# Domain population of Ge(001) under bending

A vicinal (001) surface of a diamond-structure crystal carries straight, parallel monolayer steps. Let $x$ run across the steps and $y$ along them, both along ⟨110⟩ directions. Each step turns the dimer reconstruction by a quarter turn, so domains A and B alternate, with widths

$$w_A=(1+p)\,l,\qquad w_B=(1-p)\,l,\qquad -1<p<1 .$$

**Conventions and premises**

- Surface stress $\tau$ is positive when tensile, and strain is positive for extension.
- A is the domain with the smaller $\tau_{xx}$. The stress difference is $F=\tau^B_{xx}-\tau^A_{xx}>0$, and $\tau_{xy}=0$.
- The miscut fixes the mean width $l$. The steps can move to equilibrium, and their own energies do not depend on $p$.
- The substrate is linear, elastically isotropic and has a flat surface. Its shear modulus is $\mu$ and its Poisson ratio $\nu$. Surface energy is kept to first order in strain.
- Energies are per period $2l$ and per unit length of step.

## Problem 1: How does the substrate yield to a tangential force?

A force per area $q_0\sin kx$ acts along $x$ on the surface $z=0$ of a half-space $z>0$. Find the surface displacement $u_x$ in plane strain.

### Solution

Derive the bulk stresses from an Airy function $\phi$:

$$\sigma_{xx}=\partial_z^2\phi,\quad \sigma_{zz}=\partial_x^2\phi,\quad \sigma_{xz}=-\partial_x\partial_z\phi,\qquad \phi=-\frac{q_0}{k}\,z\,e^{-kz}\cos kx .$$

This $\phi$ is biharmonic and decays with depth. At $z=0$ it gives $\sigma_{zz}=0$ and $\sigma_{xz}=-q_0\sin kx$. The outward normal points along $-z$, so the applied traction is $-\sigma_{xz}=q_0\sin kx$, as required.

At $z=0$ the normal stress along $x$ is $\sigma_{xx}=2q_0\cos kx$. Hooke's law in plane strain then gives

$$\partial_x u_x=\frac{(1-\nu)\sigma_{xx}-\nu\sigma_{zz}}{2\mu}=\frac{(1-\nu)q_0}{\mu}\cos kx,$$

$$u_x=\frac{(1-\nu)\,q_0}{\mu k}\sin kx .$$

## Problem 2: What does elastic relaxation cost when the widths differ?

Find the relaxation energy as a function of $p$.

### Solution

**Forces.** Balance of forces on the surface layer shows that it pulls on the substrate with $q=\partial_x\tau_{xx}$. Centre an A domain at $x=0$. The force per length is then $-F$ at $x=-w_A/2$ and $+F$ at $x=+w_A/2$. With $k_n=\pi n/l$,

$$q=\sum_{n\ge1} b_n\sin k_nx,\qquad b_n=\frac{2F}{l}\sin\frac{k_nw_A}{2}.$$

**Energy.** The surface term is $\int\tau_{xx}\,\partial_xu_x\,dx=-\int q\,u_x\,dx$ after integration by parts over a period. The substrate stores $+\tfrac12\int q\,u_x\,dx$. The sum is $-\tfrac12\int q\,u_x\,dx$. Since $\int\sin^2k_nx\,dx=l$ over a period, Problem 1 gives

$$E_{\rm rel}=-\frac{2(1-\nu)F^2}{\pi\mu}\sum_{n\ge1}\frac{r^n}{n}\sin^2\frac{n\pi(1+p)}{2}.$$

The factor $r^n$ comes from spreading each line force into a Lorentzian of half-width $a$, with $r=e^{-2\pi a/l}$. It makes the sum converge.

**Sum.** Write $\sin^2\theta=(1-\cos2\theta)/2$. The first part contains $\sum r^n/n=-\ln(1-r)$, which does not depend on $p$. For the second part,

$$\sum_{n\ge1}\frac{r^n\cos n\alpha}{n}=-\tfrac12\ln(1-2r\cos\alpha+r^2)\;\longrightarrow\;-\ln\!\left(2\sin\frac{\alpha}{2}\right)\quad(r\to1).$$

With $\alpha=\pi(1+p)$ the sine becomes $\cos(\pi p/2)$. For $a/l\to0$ the $p$-dependent energy is therefore

$$E_{\rm rel}(p)-E_{\rm rel}(0)=-\frac{(1-\nu)F^2}{\pi\mu}\ln\cos\frac{\pi p}{2}.$$

It is smallest at $p=0$: without external strain the two domains are equally wide.

## Problem 3: Which strain shifts the balance?

An external load produces uniform surface strains $e_{xx}$ and $e_{yy}$. Find the energy that couples them to $p$.

### Solution

At fixed load, the cross term between the external stress and the relaxation strain in the bulk cancels against the work of the load, by the principle of virtual work. What remains is the surface term, area times $\tau_{xx}e_{xx}+\tau_{yy}e_{yy}$.

The quarter turn exchanges the two stress components, so $\tau^A_{yy}=\tau^B_{xx}$ and $\tau^B_{yy}=\tau^A_{xx}$. Adding both domains gives

$$E_{\rm ext}=l\,(\tau^A_{xx}+\tau^B_{xx})(e_{xx}+e_{yy})-F\,l\,e\,p,\qquad e=e_{xx}-e_{yy}.$$

The first term does not contain $p$. The domains thus respond to the strain difference $e$, and an equal biaxial strain leaves $p$ unchanged in this model.

## Problem 4: What are the equilibrium widths?

Minimise the total energy, then find the limits of small and large strain.

### Solution

Up to a constant,

$$E(p)=-F\,l\,e\,p-\frac{(1-\nu)F^2}{\pi\mu}\ln\cos\frac{\pi p}{2}.$$

Setting the derivative to zero,

$$-F\,l\,e+\frac{(1-\nu)F^2}{2\mu}\tan\frac{\pi p}{2}=0,$$

$$\boxed{\tan\frac{\pi p}{2}=X,\qquad X=\frac{2\mu\,e\,l}{(1-\nu)F}}$$

The second derivative, $\pi(1-\nu)F^2/[4\mu\cos^2(\pi p/2)]$, is positive, so this is the single minimum on $-1<p<1$.

**Sign.** For $e>0$ domain A grows. Stretching along $x$ costs less energy where the tensile stress along $x$ is smaller.

**Small strain.** For $|X|\ll1$ the response is linear:

$$p\simeq\frac{2X}{\pi}=\frac{4\mu\,e\,l}{\pi(1-\nu)F}.$$

**Large strain.** For $X\gg1$, $1-p\simeq2/(\pi X)$, so $p$ saturates at 1. The minority width tends to

$$w_B\simeq\frac{(1-\nu)F}{\pi\mu e},$$

which no longer depends on $l$.

The limits of small and large strain are plotted here together with the full $p(X)$ from the boxed result, on logarithmic axes; $\mu$, $\nu$, $F$, $l$ and $e$ enter only through $X$. The full curve follows the linear response at small $X$, then falls below it and approaches $p=1$.

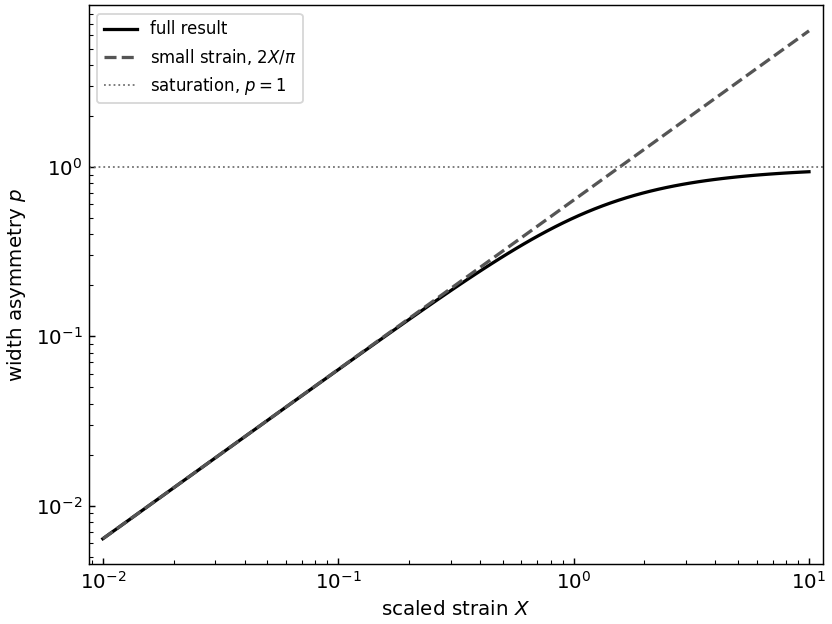

## Problem 5: How does a bent Ge(001) strip respond?

A Ge(001) strip of thickness $t=$ 0.5 mm is bent by a pure moment about $y$, with its stepped face convex and its side faces free. The strip is taken to be so narrow that the bending stress is uniaxial along $x$. The mean terrace width is $l=$ 20 nm. Take an assumed stress difference $F=$ 1 N/m. Find the domain widths for a radius of curvature $R=$ 1 m, and the radius at which A covers a share 0.9 of the surface.

### Solution

**Elastic constants.** The compiled values of Råsander (2015) are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa. The isotropic model takes their Voigt averages, with bulk modulus $K$:

$$K=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{3K-2\mu}{6K+2\mu}.$$

This gives $\mu=$ 56.4 GPa and $\nu=$ 0.199.

**Strain.** With the neutral plane at mid-thickness, the convex face has $e_{xx}=t/(2R)$. Since the bending stress is uniaxial, $e_{yy}=-\nu e_{xx}$ and

$$e=(1+\nu)\frac{t}{2R}.$$

**Widths.** At $R=$ 1 m, $e=$ 3.00 × 10⁻⁴ and $X=$ 0.845. Hence $p=(2/\pi)\arctan X=$ 0.447, with $w_A=$ 28.9 nm and $w_B=$ 11.1 nm. The same steps for three radii give:

| $R$ (m) | $e$ | $X$ | $p$ | $w_A$ (nm) | $w_B$ (nm) |
|---|---|---|---|---|---|
| 4 | 7.50 × 10⁻⁵ | 0.211 | 0.133 | 22.7 | 17.3 |
| 1 | 3.00 × 10⁻⁴ | 0.845 | 0.447 | 28.9 | 11.1 |
| 0.25 | 0.00120 | 3.38 | 0.817 | 36.3 | 3.66 |

From the first row to the last, $e$ grows by a factor of 16 and $p$ by a factor of 6.16: the response is saturating. Bending the strip the other way reverses the signs of $e$ and $p$ and exchanges the two widths.

**Radius for a chosen share.** The area share of A is $f=(1+p)/2$, so $p=2f-1$. Inserting $e$ into the boxed result and solving for $R$,

$$R=\frac{(1+\nu)\,\mu\,l\,t}{(1-\nu)\,F\,\tan[\pi(2f-1)/2]}.$$

For $f=$ 0.9 this gives $R=$ 0.275 m. These widths and radii belong to the model with the assumed $F$; at fixed $f$, the required radius scales as $1/F$.